\section{Limiting thickness of a photo-charged nitride film: the assumption of constant voltage}

Consider a planar nitride film of thickness $x$ growing on silicon in NH$_3$ under ultraviolet light. The light transfers electrons from the silicon to the outer surface of the film, and the field of this charge helps ions to enter the film. If the film voltage stays constant, the field falls as $1/x$ and growth effectively stops at a thickness proportional to that voltage. We derive this thickness and then replace the constant voltage by the voltage that a surface with a finite density of electron states can hold.

\subsection*{Where the assumption enters}

The silicon is treated as a conductor at zero potential. The film is a continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with no net charge in its interior, and its outer surface is at potential $-V$, with $V>0$. The field is then uniform, has magnitude $F=V/x$ and points away from the silicon. Ions of charge $q>0$ enter the film at the silicon interface over a barrier $W$, whose top lies a distance $b$ from the starting site. We take entry to be irreversible and rate-determining: each ion that enters crosses the film and reacts with nitrogen supplied by the gas. The field lowers the barrier by $qbF$, so for $qbF<W$ the growth rate is
\begin{equation}
v=\frac{dx}{dt}=u\exp\left(-\frac{W-qbF}{kT}\right),
\label{eq:rate}
\end{equation}
where $u$ is a constant prefactor, $k$ is Boltzmann's constant and $T$ is the temperature.

Let $v_{\min}<u$ be the smallest rate counted as growth. Setting $v=v_{\min}$ in Eq.~\eqref{eq:rate} gives the limiting field
\begin{equation}
F_L=\frac{\Delta}{qb},\qquad \Delta=W-kT\ln\frac{u}{v_{\min}}.
\label{eq:FL}
\end{equation}
We require $\Delta>0$, which means that the zero-field rate $v_0=u\exp(-W/kT)$ lies below $v_{\min}$. No statement about how $V$ depends on $x$ has been used so far. If we now assume that $V$ keeps a constant value $V_0$, the field $V_0/x$ falls to $F_L$ at the thickness
\begin{equation}
x_0=\frac{V_0}{F_L}=\frac{qbV_0}{W-kT\ln(u/v_{\min})}.
\label{eq:x0}
\end{equation}

The assumption thus enters in the conversion of a limiting field into a limiting thickness. Its content follows from Gauss's law. With $e$ the elementary charge, the number $n$ of excess electrons per unit area of the outer surface obeys
\begin{equation}
en=\varepsilon F=\frac{\varepsilon V}{x}.
\label{eq:gauss}
\end{equation}
A constant voltage therefore requires the surface to hold a charge that varies as $1/x$ with no change in the voltage that drives the charging.

\subsection*{A surface with a finite density of states}

Let the outer surface carry $D$ electron states per unit area and unit energy, with $D$ independent of energy and of $x$. At $V=0$ the surface is neutral when these states are filled according to a Fermi distribution with chemical potential $E_n$. A surface potential $-V$ raises every state by $eV$ and moves this neutrality level to $E_n+eV$. We describe photo-charging by the premise that the light holds the surface electrons in a Fermi distribution at temperature $T$, with a quasi-Fermi level $\mu$ that is fixed relative to the silicon throughout growth. The photo-charging voltage is defined by $eV_0=\mu-E_n$.

With $f(E)=1/[1+\exp(E/kT)]$, the excess electron density is
\begin{equation}
n=D\int_{-\infty}^{\infty}\bigl[f(E-\mu)-f(E-E_n-eV)\bigr]\,dE=eD\,(V_0-V).
\label{eq:fill}
\end{equation}
The last step follows because the integral vanishes at $\mu=E_n+eV$ and its derivative with respect to $\mu$ is $f(-\infty)-f(\infty)=1$. Eliminating $n$ between Eqs.~\eqref{eq:gauss} and \eqref{eq:fill} gives
\begin{equation}
V=V_0\,\frac{x}{x+\lambda},\qquad F=\frac{V_0}{x+\lambda},\qquad \lambda=\frac{\varepsilon}{e^2D}.
\label{eq:V}
\end{equation}
The length $\lambda$ is the thickness at which the film capacitance per unit area, $\varepsilon/x$, equals the surface capacitance per unit area, $e^2D$. Constant voltage is recovered as $D\to\infty$. For $\lambda<x$ the voltage has the expansion
\begin{equation}
V=V_0\left(1-\frac{\lambda}{x}+\frac{\lambda^2}{x^2}-\cdots\right),
\label{eq:series}
\end{equation}
so its first correction is a fractional loss $\lambda/x$.

\subsection*{The correction to the thickness}

The limiting field in Eq.~\eqref{eq:FL} does not contain $D$. Equating it to the field of Eq.~\eqref{eq:V} gives $x_L+\lambda=V_0/F_L$, or
\begin{equation}
x_L=x_0-\lambda=\frac{qbV_0}{W-kT\ln(u/v_{\min})}-\frac{\varepsilon}{e^2D}.
\label{eq:xL}
\end{equation}
The correction is of first order in $1/D$, and within this model no higher orders follow it. Starting from a film of thickness $x_i$, growth at a rate above $v_{\min}$ takes place if $x_L>x_i$, that is, if $V_0>F_L(x_i+\lambda)$.

The form of Eq.~\eqref{eq:xL} can be traced to the surface charge. At the limit the surface holds $n_L=\varepsilon F_L/e$ electrons per unit area, whatever the values of $V_0$ and $D$. Storing them uses up a voltage $n_L/(eD)=\lambda F_L$, which is no longer available across the film. The fractional loss of thickness equals the fractional loss of voltage:
\begin{equation}
\frac{x_0-x_L}{x_0}=\frac{\lambda}{x_0}=\frac{D_c}{D},\qquad D_c=\frac{n_L}{eV_0}.
\label{eq:frac}
\end{equation}
The constant-voltage thickness is therefore recovered when $D\gg D_c$.

\subsection*{The correction to the growth curve}

Define $x_1=qbV_0/kT$. Equations~\eqref{eq:rate} and \eqref{eq:V} combine to
\begin{equation}
\frac{dx}{dt}=v_0\exp\left(\frac{x_1}{x+\lambda}\right).
\label{eq:ode}
\end{equation}
The variable $y=x+\lambda$ obeys the constant-voltage growth law. To integrate it, introduce the exponential integrals $E_m(s)=\int_1^\infty w^{-m}\exp(-sw)\,dw$. They satisfy $E_2'=-E_1$ and $E_2+sE_1=\exp(-s)$, so the function $G(y)=yE_2(x_1/y)$ has the derivative $\exp(-x_1/y)$. Since $x_L+\lambda=x_0$, the time needed to grow from $x_i$ to the limit is
\begin{equation}
t_L=\frac{G(x_0)-G(x_i+\lambda)}{v_0}.
\label{eq:time}
\end{equation}
The upper end of the integral is independent of $\lambda$. A finite $D$ shortens $t_L$ by removing the interval from $y=x_i$ to $y=x_i+\lambda$, which is the fastest part of the constant-voltage growth curve.

\subsection*{Size of the correction}

Take $T=550$~K and $V_0=0.8$~V. The remaining quantities are assumed parameters of a model film: $q=e$, $W=1.9$~eV, $b=0.25$~nm, $u=1000$~m/s, $v_{\min}=0.0001$~nm/s, $\varepsilon_r=7$, $x_i=0.5$~nm and $D=2 \times 10^{14}$~cm$^{-2}$\,eV$^{-1}$. The results below belong to this model.

Equation~\eqref{eq:FL} gives $\Delta=0.154$~eV and $F_L=0.616$~V/nm, and the constant-voltage thickness is $x_0=1.30$~nm. The limiting field requires $n_L=2.38 \times 10^{13}$ electrons per cm$^2$. Storing them takes 0.119~V of the photo-charging voltage and leaves 0.681~V across the film. With $\lambda=0.193$~nm, the corrected thickness is
\begin{equation}
x_L=1.11\ \mathrm{nm},
\end{equation}
which is 15\% below $x_0$. The time to reach the limit changes by a smaller fraction: Eq.~\eqref{eq:time} gives $2580$~s, against $2630$~s for $\lambda=0$, a reduction of 1.9\%.

The scale in Eq.~\eqref{eq:frac} is $D_c=2.98 \times 10^{13}$~cm$^{-2}$\,eV$^{-1}$, and a thickness correction below one tenth requires $D>10D_c$. The table compares the chosen density of states with a lower and a higher assumed value.

\begin{center}
\begin{tabular}{cccc}
\hline
$D$ (cm$^{-2}$\,eV$^{-1}$) & $\lambda$ (nm) & $x_L$ (nm) & $\lambda/x_0$ (\%) \\
\hline
$1 \times 10^{14}$ & 0.387 & 0.91 & 29.8 \\
$2 \times 10^{14}$ & 0.193 & 1.11 & 14.9 \\
$1 \times 10^{15}$ & 0.039 & 1.26 & 3.0 \\
\hline
\end{tabular}
\end{center}

At a single voltage and temperature, the corrected thickness can be reproduced by Eq.~\eqref{eq:x0} with a higher barrier $W+\delta W$. The condition $qbV_0/(\Delta+\delta W)=x_L$ gives
\begin{equation}
\delta W=\Delta\,\frac{\lambda}{x_L},
\end{equation}
which is 27~meV here. The two descriptions separate when $V_0$ is varied. The higher barrier makes the thickness proportional to $V_0$, whereas Eq.~\eqref{eq:xL} is a straight line of slope $1/F_L$ that extrapolates to $-\lambda$ at $V_0=0$. On doubling $V_0$, the constant-voltage formula with the higher barrier predicts $2(x_0-\lambda)=2.21$~nm, while the surface with a finite density of states gives $2x_0-\lambda=2.41$~nm. The difference between them is the length $\lambda$.

Varying $V_0$ thus distinguishes a finite density of states from a higher barrier, as the plot of the limiting thickness shows for $T=550$~K, with $\lambda=0.193$~nm and $\delta W=27$~meV held fixed. The line of Eq.~\eqref{eq:xL} runs parallel to the constant-voltage line, a distance $\lambda$ below it, whereas the line for the higher barrier passes through the origin with a smaller slope and crosses it only at $V_0=0.8$~V. Below the starting thickness $x_i=0.5$~nm the lines are extrapolations.

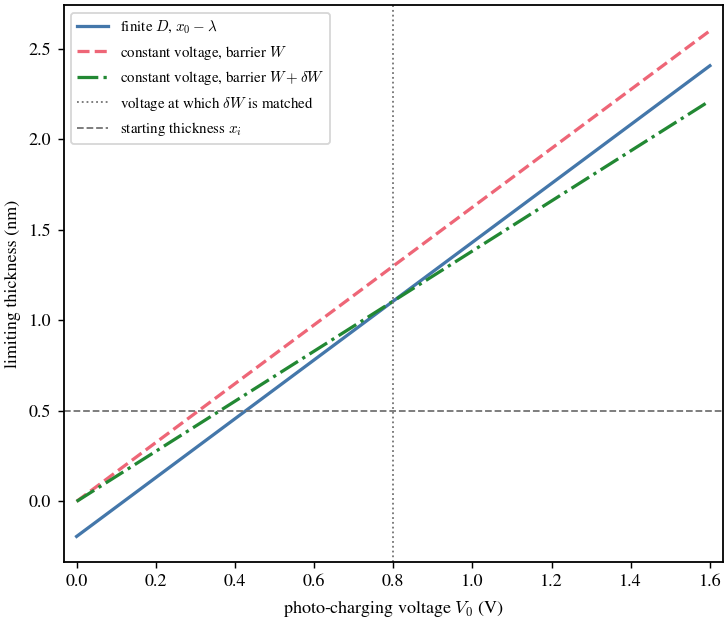

